In-plane distortion from chuck unflatness

1. Premises and conventions

A flat wafer of uniform thickness t is placed on a burl chuck whose burl tops do not lie in one plane. The wafer follows their height profile, and its top surface, which carries the resist, moves sideways. The derivation gives this sideways displacement for a general profile and its peak value for a sinusoidal one.

Coordinates. In the flat state the midplane of the wafer is the plane z = 0. A material point is labelled by its flat-state coordinates (x, y, z), with z = +t/2 on the top surface and z = −t/2 on the back surface. The z axis points from the chuck towards the projection lens. The symbol ∇ denotes the in-plane gradient (∂/∂x, ∂/∂y).

Shape. In the clamped state the midplane point (x, y, 0) is raised by w(x, y). The burl tops have the height h(x, y) above the plane of a flat chuck.

The premises are these.

(a) Small slopes. Everything is worked out to first order in w: if w is replaced by λw, terms proportional to λ are kept and terms in λ² and higher are dropped. The same applies to h.

(b) Thin plate. A material line that is normal to the midplane in the flat state stays straight, keeps its length and stays normal to the bent midplane.

(c) Unstretched midplane. The in-plane strain of the midplane has no part of first order in w.

(d) Full contact. The back surface rests on all burl tops, and between the burls it follows the same smooth profile h.

(e) Fixed reference. Displacements are measured in axes that do not translate or rotate with respect to the midplane. No shift, rotation or magnification is fitted and subtracted afterwards.

2. The midplane does not move sideways at first order

Let the midplane point (x, y, 0) move to

r₀ = (x + a, y + b, w),

where a(x, y) and b(x, y) are its in-plane displacements. The slopes of w enter the squared length of a line element through products such as (∂w/∂x)², which are of second order. The first-order strains of the midplane are therefore

∂a/∂x, ∂b/∂y and ½(∂a/∂y + ∂b/∂x).

By premise (c) all three vanish at first order. The first condition makes a a function of y alone, and the second makes b a function of x alone. The third then reads

da/dy = −db/dx.

The left side depends on y alone and the right side on x alone, so both equal a constant, called −θ. Integration gives

a = a₀ − θy, b = b₀ + θx.

This is a translation combined with a small rotation in the plane. Premise (e) sets a₀, b₀ and θ to zero. Hence a = b = 0 at first order.

3. The normal of the bent midplane

Since a and b have no first-order part, the two tangent vectors of the bent midplane are, to first order,

∂r₀/∂x = (1, 0, ∂w/∂x),
∂r₀/∂y = (0, 1, ∂w/∂y).

Their cross product is

∂r₀/∂x × ∂r₀/∂y = (−∂w/∂x, −∂w/∂y, 1).

Its length is √(1 + |∇w|²), which differs from 1 at second order. To first order the unit normal is therefore

n = (−∂w/∂x, −∂w/∂y, 1).

The minus signs state that on a slope rising towards +x the normal leans towards −x.

4. Displacement of the top surface

By premise (b) the material point (x, y, z) moves to r = r₀ + z n. The in-plane part of its displacement is

u(x, y, z) = −z ∇w.

On the top surface, z = +t/2, this becomes

u_top = −(t/2) ∇w.  (1)

On the back surface, z = −t/2, it becomes

u_back = +(t/2) ∇w.  (2)

Equation (2) shows what premise (c) demands of the contact: the back surface has to slide over the burl tops by (t/2)|∇w|. If the burls held every point of the back surface in place laterally, the midplane would have to move by −(t/2)∇w to cancel (2). The top surface would then move by −t∇w in the frame of the chuck, while its displacement relative to the midplane would still be −(t/2)∇w. Premise (c) selects the sliding case, in which the displacement relative to the midplane and the displacement in the frame of the chuck agree.

5. From the midplane shape to the chuck shape

Equation (1) contains the midplane shape w, whereas the chuck prescribes h. The back-surface point with label (x, y) lies, to first order, at the height w − t/2 and at the lateral position (x, y) + (t/2)∇w. On a flat chuck the back surface lies at −t/2, so premise (d) requires

h evaluated at (x, y) + (t/2)∇w = w(x, y).

Expansion of the left side gives h(x, y) + (t/2) ∇w·∇h plus higher terms. The second term is a product of two slopes and is dropped by premise (a). Hence

w(x, y) = h(x, y)

to first order, and the chuck profile can be inserted directly into equation (1).

6. A sinusoidal chuck wave

Let the chuck have a wave of amplitude A and period L along x:

w = A cos(2πx/L).

The amplitude A is measured from the mean height to a crest, so the height from trough to crest is twice the amplitude. The slope is

∂w/∂x = −(2πA/L) sin(2πx/L).

Equation (1) gives

u_top = D sin(2πx/L), with D = π t A/L.  (3)

Since the sine reaches 1, the peak distortion is

D = π t A/L.

It occurs a quarter period from a crest, where w = 0 and the slope is steepest. At crests and troughs the displacement is zero. The mean of u_top over one period is zero, and the mean of its square is D²/2, so the root-mean-square distortion is D/√2. Expressed by the trough-to-crest height H, the peak is ½ π t H/L.

For a wave in another direction the x axis is turned into that direction. The displacement then points along the wave direction and has the same peak D.

7. The same peak from the bending strain

The strain of the top surface along x follows from equation (1):

e = ∂u_top/∂x = −(t/2) ∂²w/∂x² = (2π² t A/L²) cos(2πx/L).

At a crest the strain is positive: the top surface is on the outer side of the bend and is stretched. In a trough it is compressed by the same amount. The peak strain is 2π² t A/L².

The slope vanishes at the crest x = 0, and so does the displacement. Adding up the strain from there to x = L/4 gives

∫ e dx = (2π² t A/L²) · (L/2π) = π t A/L,

which is the peak D of equation (3). The distortion is thus the accumulated stretching of the top surface between a crest and the next point of zero height.

8. A wave in both directions

A chuck profile with period L along both axes is

w = A cos(2πx/L) cos(2πy/L).

With P = sin²(2πx/L) and Q = sin²(2πy/L), the squared slope is

|∇w|² = (2πA/L)² [P(1 − Q) + Q(1 − P)].

The bracket can be rewritten as

P(1 − Q) + Q(1 − P) = 1 − [PQ + (1 − P)(1 − Q)].

Both P and Q lie between 0 and 1, so the terms subtracted on the right are not negative and the left side is at most 1. It equals 1 when one of P and Q is 1 and the other is 0. The largest slope is therefore 2πA/L, and by equation (1) the peak distortion is again π t A/L.

9. What is printed on the wafer

The displacement becomes a placement error when the wafer is exposed in the bent state and later flattened. Let the projected image be free of distortion, and let a feature be intended for the lateral position X. It is printed on the material point x that has been carried to X:

x + u_top(x) = X.

Replacing u_top(x) by u_top(X) changes the equation at second order. Hence

x = X − u_top(X) = X + (t/2) ∇w(X).

After flattening, the feature sits at x instead of X. Its placement error is

p = +(t/2) ∇w,  (4)

opposite in sign to the displacement of the surface and equal in magnitude.

For two layers exposed on chuck shapes w₁ and w₂, the overlay error, defined as the position of the second layer minus that of the first, is

p₂ − p₁ = (t/2) ∇(w₂ − w₁).  (5)

Equal shapes at equal places on the wafer thus give no overlay error from this cause. If the first shape is flat and the second is the wave of section 6, the peak overlay error is D. If both shapes are waves of amplitude A and period L, shifted against each other by the phase δ, then

A cos(2πx/L − δ) − A cos(2πx/L) = 2 sin(δ/2) · A sin(2πx/L − δ/2).

The difference is a wave of amplitude 2|sin(δ/2)| · A. By equation (3) the peak overlay error is 2|sin(δ/2)| · D, which reaches twice D when the crests of one wave meet the troughs of the other.

10. The second-order shortening of the midplane

For a wave along one direction the midplane can be kept strictly unstretched, and the leading term dropped in section 2 can then be calculated. Let s be the length along the bent midplane and let w = A cos(2πs/L). An element ds rises by dw and advances sideways by √(ds² − dw²). Over one period the sideways advance falls short of L by

S = ∫ [1 − √(1 − (dw/ds)²)] ds,

taken from s = 0 to s = L. For small slopes the bracket is ½(dw/ds)². The mean of (dw/ds)² over one period is ½(2πA/L)², so

S = L · ½ · ½ · (2πA/L)² = π² A²/L.

This shortening is quadratic in A, whereas D is linear in A. Over a wafer of diameter d it adds up to (d/L)S along a diameter parallel to the wave when d is a whole number of periods.

11. Numerical illustration

A silicon wafer of thickness t = 775 µm and diameter d = 300 mm lies on a burl chuck. The height profile of the burl tops is a model wave along one direction, with an assumed amplitude A = 20 nm and an assumed period L = 20 mm. No elastic constant of silicon is needed, because the premises prescribe the shape of the wafer and the state of its midplane.

The largest slope is

2πA/L = 6.28 × 10⁻⁶.

The peak in-plane distortion of the top surface is

D = π t A/L = π × 775 µm × 20 nm / 20 mm = 2.43 nm.

It is reached 5 mm from each crest. The root-mean-square distortion is 1.72 nm, and the peak strain of the top surface is 2π² t A/L² = 7.65 × 10⁻⁷.

The sideways displacement of the top surface is largest where the wave passes through its mean height, and it vanishes at the crests and the trough. The curves show the height w and the displacement u_top over one period of the model wave, for t = 775 µm, A = 20 nm and L = 20 mm.

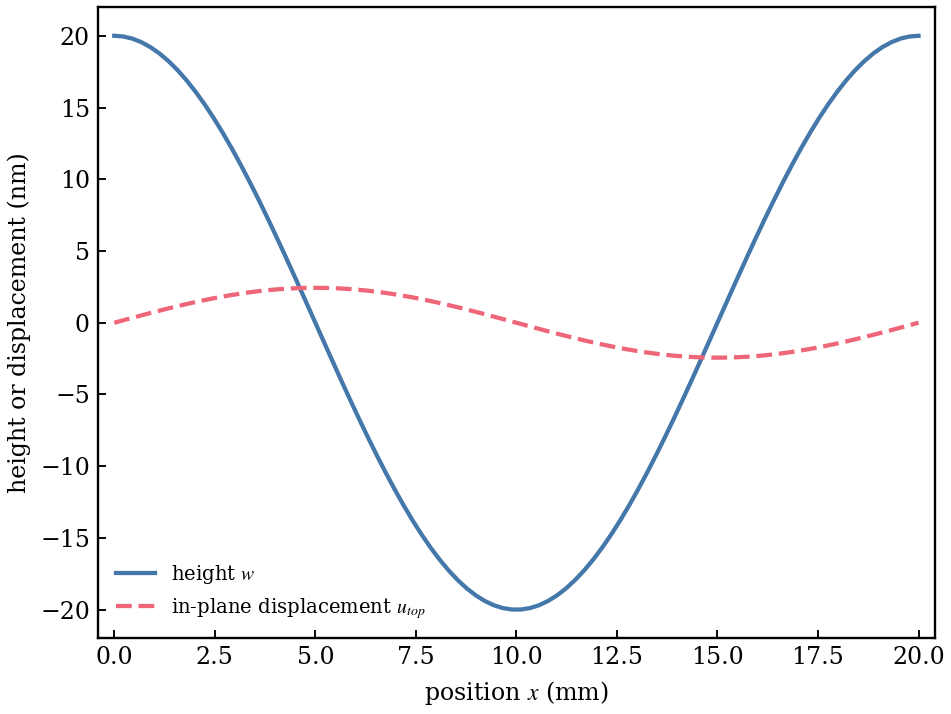

The second-order shortening of the midplane, added up over the 15 periods along the diameter, is 0.00296 nm. This is less than a hundredth of D.

If the first layer is exposed on a flat chuck and the second on this model chuck, the peak overlay error is 2.43 nm. If the first layer is instead exposed on a chuck with the same wave shifted by half a period, the peak overlay error is 4.87 nm.